DIIS beyond a linear map: the first correction in a sloshing metal slab

1. The iteration and the assumption

A self-consistent field (SCF) cycle takes an input x, here a real vector of potential coefficients, and returns an output g(x). The residual is r(x) = g(x) − x, and the solution x* has r(x*) = 0. The error of an input is y = x − x*. Norms are Euclidean, and I is the identity matrix.

DIIS (direct inversion in the iterative subspace) with full history stores the inputs x₀, …, xₙ and their residuals rᵢ = r(xᵢ). At each step it chooses weights cᵢ of either sign, with Σ cᵢ = 1, that minimise the norm of the combined residual. It then advances with a fixed mixing parameter β > 0:

x̄ₙ = Σ cᵢxᵢ,   r̄ₙ = Σ cᵢrᵢ,   xₙ₊₁ = x̄ₙ + βr̄ₙ.   (1)

We call r̄ₙ the predicted residual, because it is assembled from stored vectors without evaluating the map at x̄ₙ.

The assumption examined here is that the map is linear: r(x) = −Ay, with a constant invertible matrix A. The Jacobian of the residual is then −A.

2. The multisecant form needs no linearity

Let ΔX and ΔR be the matrices with columns xᵢ − xₙ and rᵢ − rₙ for i = 0, …, n − 1, and let the columns of ΔR be independent. Writing cᵢ = −γᵢ for i < n gives r̄ₙ = rₙ − ΔRγ and x̄ₙ = xₙ − ΔXγ. The least-squares solution is γ = (ΔRᵀΔR)⁻¹ΔRᵀrₙ, so the step (1) becomes

xₙ₊₁ = xₙ + Hrₙ,   H = βI − (ΔX + βΔR)(ΔRᵀΔR)⁻¹ΔRᵀ.   (2)

Multiplication by ΔR gives HΔR = −ΔX. Thus −H maps every stored residual difference to its input difference, as an inverse Jacobian should. Moreover, H − βI vanishes on all vectors orthogonal to the columns of ΔR, so H is the matrix closest to βI in the Frobenius norm that meets these secant conditions. This is the type-II multisecant Broyden update, and its derivation has used no property of the map.

3. Where linearity enters

For a linear map, and because the weights sum to one,

r(x̄ₙ) = Σ cᵢrᵢ = r̄ₙ.   (3)

The predicted residual is then the true one, and DIIS minimises the true residual over all combinations of the stored inputs whose weights sum to one.

GMRES (the generalised minimal residual method) minimises the true residual over x₀ + Kₙ, where the Krylov space Kₙ is spanned by r₀, Ar₀, …, Aⁿ⁻¹r₀. The two search sets coincide at n = 0. If they coincide at step n, the methods share the residual

r̄ₙ = pₙ(A)r₀,

where the polynomial pₙ has degree at most n, satisfies pₙ(0) = 1 and does not depend on β. Assume no stagnation, meaning that the residual norm falls strictly at each step until it is zero. Then pₙ has degree n, since a lower degree was already available one step earlier. As long as r̄ₙ is nonzero, the term βr̄ₙ in (1) adds the new direction Aⁿr₀, and the search sets coincide at step n + 1. By induction the predicted DIIS residuals are the GMRES residuals. The evaluated residuals are

rₙ₊₁ = (I − βA)pₙ(A)r₀.   (4)

If A is diagonalisable with m distinct eigenvalues λⱼ, the polynomial Π(1 − λ/λⱼ) annihilates r₀. Hence r̄ₙ = 0 at some n ≤ m, and the solution is reached by xₘ₊₁ at the latest.

If A is symmetric and positive definite, a short move along the current residual lowers its norm, so stagnation cannot occur. With κ the ratio of the largest to the smallest eigenvalue, the Chebyshev polynomial scaled to the spectrum is a trial polynomial that gives

‖r̄ₙ‖/‖r₀‖ ≤ 2[(√κ − 1)/(√κ + 1)]ⁿ.   (5)

The equality with GMRES, the termination and the bound all rest on (3).

4. The first correction

Let the residual be three times continuously differentiable near x*, so that

r(x) = −Ay + Q(y, y) + O(‖y‖³).

The symmetric bilinear map Q is half the second derivative of r at x*. Let the initial error be proportional to an amplitude a. We expand in a at fixed β about a linear run without stagnation.

Put dᵢ = xᵢ − x̄ₙ and ȳ = x̄ₙ − x*, so that yᵢ = ȳ + dᵢ and Σ cᵢdᵢ = 0. The cross terms drop out of the weighted sum:

Σ cᵢQ(yᵢ, yᵢ) = Q(ȳ, ȳ) + Σ cᵢQ(dᵢ, dᵢ).

The left side is the quadratic part of r̄ₙ, and Q(ȳ, ȳ) is the quadratic part of r(x̄ₙ). Equation (3) is therefore replaced by

r(x̄ₙ) − r̄ₙ = −Σ cᵢQ(dᵢ, dᵢ) + O(a³).   (6)

The prediction is wrong by the curvature of the map, taken over the weighted spread of the whole history. An early input far from the solution keeps contributing as long as it carries weight.

At n = 1 we have x₁ = x₀ + βr₀ and x̄₁ = x₀ + αr₀, where to leading order α = r₀ᵀAr₀/‖Ar₀‖². The weights are 1 − α/β and α/β, and d₀ = −αr₀, d₁ = (β − α)r₀. Equation (6) gives

r(x̄₁) − r̄₁ = α(α − β)Q(r₀, r₀) + O(a³).

Now consider termination. Let x have m components, let A be symmetric positive definite with m distinct eigenvalues, and let r₀ have a component along each eigenvector. The linear run then ends at n = m with a square, invertible ΔR. By continuity ΔR stays invertible for small a, so DIIS finds r̄ₘ = 0 for the nonlinear map too, and xₘ₊₁ = x̄ₘ. Inserting the expansion of each rᵢ into Σ cᵢrᵢ = 0 gives

yₘ₊₁ = A⁻¹ Σ cᵢQ(yᵢ, yᵢ) + O(a³),   (7)

with i running from 0 to m. The weights and errors on the right may be taken from the linear run, since their relative changes are of order a. Equation (7) is the first correction to finite termination: the predicted residual is zero, but an error of order a² remains.

5. How the weights amplify the correction

The weights in (7) follow from (4). The conditions Σ cᵢrᵢ = 0 and Σ cᵢ = 1 fix a polynomial of degree m at the m eigenvalues and at zero, so

c₀ + (1 − βλ) Σ cₙ₊₁pₙ(λ) = pₘ(λ) = Π(1 − λ/λⱼ),

where n runs from 0 to m − 1. Setting λ = 1/β isolates the weight of the starting guess:

c₀ = Π[1 − 1/(βλⱼ)].   (8)

Every mode with βλⱼ < 1/2 contributes a factor of magnitude greater than one.

For m ≥ 2, the coefficient of a² in (7) has a closed form at small β. Let D = (−1)ᵐ/(λ₁⋯λₘ) be the leading coefficient of pₘ. The polynomial identity says

Σ cₙ₊₁pₙ(λ) = [pₘ(λ) − pₘ(1/β)]/(1 − βλ).

On carrying out the division, the coefficient of λᵏ is −Dβ^(k−m) to leading order in β. Since pₙ has degree n, with p₀ = 1 and p₁ = 1 − αλ, matching powers from the top down gives

c₁ ≈ −Dβ^(−m),   c₂ ≈ Dβ^(1−m)/α,

and all later weights are at most of order β^(2−m).

Abbreviate Fᵢ = Q(yᵢ, yᵢ) and write the sum in (7) as F₀ + Σ cᵢ(Fᵢ − F₀). From y₁ = y₀ + βr₀ and y₂ = y₀ + αr₀ + O(β),

F₁ − F₀ ≈ 2βQ(y₀, r₀),
F₂ − F₀ ≈ 2αQ(y₀, r₀) + α²Q(r₀, r₀).

The terms in Q(y₀, r₀) cancel in the weighted sum, which leaves

yₘ₊₁ ≈ Dαβ^(1−m) A⁻¹Q(r₀, r₀),   (9)

with a relative correction of order β when Q(r₀, r₀) is nonzero. The linear GMRES residuals do not depend on β, yet the first nonlinear correction grows as β^(1−m) when β is reduced.

6. A metal slab

Model a metal film as a Thomas–Fermi electron gas without exchange, on a uniform positive background filling 0 ≤ z ≤ L. The slab is neutral and the electric field vanishes at both faces. Assume a background density ρ₀ = 6 × 10²² cm⁻³ and a thickness L = 5 nm. All results below belong to this model.

With e the elementary charge and mₑ the electron mass, the Fermi energy and the screening wave number are

E_F = ħ²(3π²ρ₀)^(2/3)/(2mₑ) = 5.59 eV,
k_TF = [3e²ρ₀/(2ε₀E_F)]^(1/2) = 17.1 nm⁻¹.

Write the input potential energy of an electron as

V(z) = −E_F Σ xⱼ cos(qⱼz),   qⱼ = jπ/L,   j = 1, …, m.

The self-consistent state is uniform, so x* = 0 and y = x. The electron density is

ρ = ρ₀(1 + u)^(3/2) = ρ₀(1 + 3u/2 + 3u²/8 + …),

where u = −V/E_F + ū and the constant ū is the relative shift of the chemical potential that keeps the slab neutral. Neutrality makes ū of second order in x, so it affects the cosine components at third order.

Poisson's equation, d²V/dz² = −e²(ρ − ρ₀)/ε₀, gives the output potential. With sⱼ = k_TF²/qⱼ², and [u²]ⱼ the coefficient of cos(qⱼz) in u², the residual through second order is

rⱼ = −(1 + sⱼ)xⱼ − sⱼ[u²]ⱼ/4.

Thus A is diagonal with the sloshing spectrum λⱼ = 1 + k_TF²/qⱼ², in which the longest waves respond most strongly, and Qⱼ = −sⱼ[u²]ⱼ/4. Equation (7) becomes

(yₘ₊₁)ⱼ ≈ −(1/4) [sⱼ/(1 + sⱼ)] Σ cᵢ[uᵢ²]ⱼ,   (10)

where uᵢ is the profile of input i in the linear run. The Coulomb factor sⱼ appears in both Q and A, and their ratio sⱼ/(1 + sⱼ) is below one. Any amplification by the sloshing spectrum must therefore come through the weights and the stored profiles.

Take a basis of three modes, m = 3. The product rule for cosines gives, for a profile with components x₁, x₂, x₃,

[u²]₁ = x₂(x₁ + x₃),   [u²]₂ = x₁²/2 + x₁x₃,   [u²]₃ = x₁x₂.

The eigenvalues are 739, 186 and 83.0, so κ = 8.90. Assume the initial error y₀ = a(1, 1, 1). In the linear run, ‖r̄ₙ‖/‖r₀‖ is 0.205 at n = 1 and 0.0517 at n = 2, below the bounds 0.996 and 0.496 from (5). At n = 3 it is zero, and the next input has y₄ = 0.

7. The size of the correction

By (10), the fraction of the initial error that survives is, to leading order,

‖y₄‖/‖y₀‖ = Ca,

with a coefficient C that does not depend on a. We compare two assumed mixing parameters. The first is β₀ = 2/(λ₁ + λ₃) = 0.00243, which makes |1 − βλ| equal at the two ends of the spectrum. The second is β₀/10.

At β₀ the weights c₀, …, c₃ are 2.13, 2.56, −8.34 and 4.65, and (10) gives C = 0.442.

At β₀/10 they are −4682, 5695, −1058 and 46.5, and C = 87.0. The tenfold reduction of β multiplies the correction by 197. The leading small-β term (9) alone gives C ≈ 115 for this case.

The coefficient C from (10) is plotted against β/β₀ on logarithmic axes, together with the small-β form (9), for three modes, L = 5 nm and y₀ = a(1, 1, 1). As β is reduced, C approaches the straight line of slope −2 that (9) gives for m = 3, although the predicted residuals of the linear run are the same at every β. At β₀ the small-β form overestimates C by a factor of 2.6.

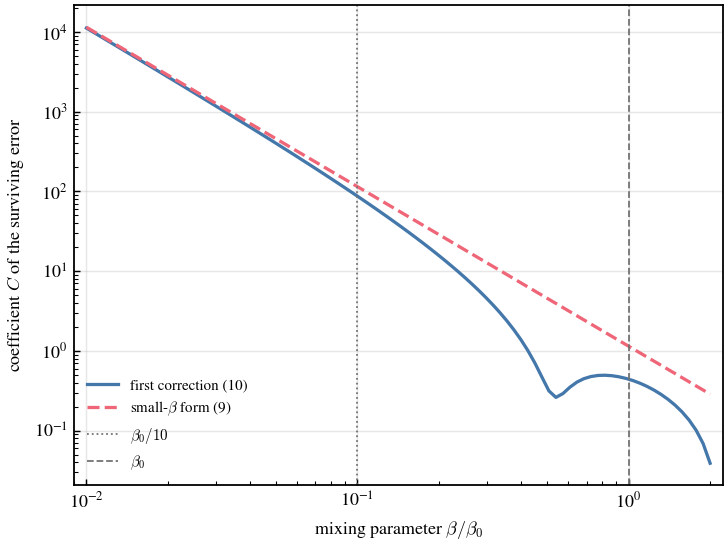

The table sets Ca beside a direct run of (1) on the map with its quadratic term kept, for two assumed amplitudes. The last two columns differ by the higher orders in a.

| β | a | Ca (%) | Direct run (%) |
|---|---|---|---|
| β₀ | 0.01 | 0.442 | 0.437 |
| β₀ | 0.001 | 0.0442 | 0.0441 |
| β₀/10 | 0.001 | 8.70 | 9.04 |

In each row DIIS predicts a zero residual at n = 3, so a stopping test based on r̄₃ would accept an input that still carries the listed error. The evaluated residual, r₄ ≈ −Ay₄, reveals it.

To express this in energy units, note that the root-mean-square error of the potential across the slab is E_F‖y‖/√2. The amplitude a = 0.001 is an initial error of 6.84 meV. The first correction leaves 0.00302 meV at β₀ and 0.596 meV at β₀/10.

Conversely, to leave at most a fraction η of the initial error, the leading-order condition is a ≤ η/C. For η = 1 percent, the starting potential must lie within 155 meV (root mean square) of the solution at β₀, and within 0.786 meV at β₀/10.

The dependence on thickness and basis size also follows from the formulas. Multiplying A by a constant and dividing β by the same constant leaves the linear inputs and weights unchanged. As L grows, λⱼ/λ₁ tends to 1/j² and sⱼ/(1 + sⱼ) tends to one, so at fixed βλ₁ and fixed m the coefficient C tends to a limit independent of thickness. Adding a mode, by contrast, multiplies c₀ by a further factor from (8), and at β₀ each such factor beyond the third mode exceeds one in magnitude. With ten modes and the same β₀, the weight with which the starting guess enters (7) has magnitude 5.54 × 10⁹, against 2.13 with three.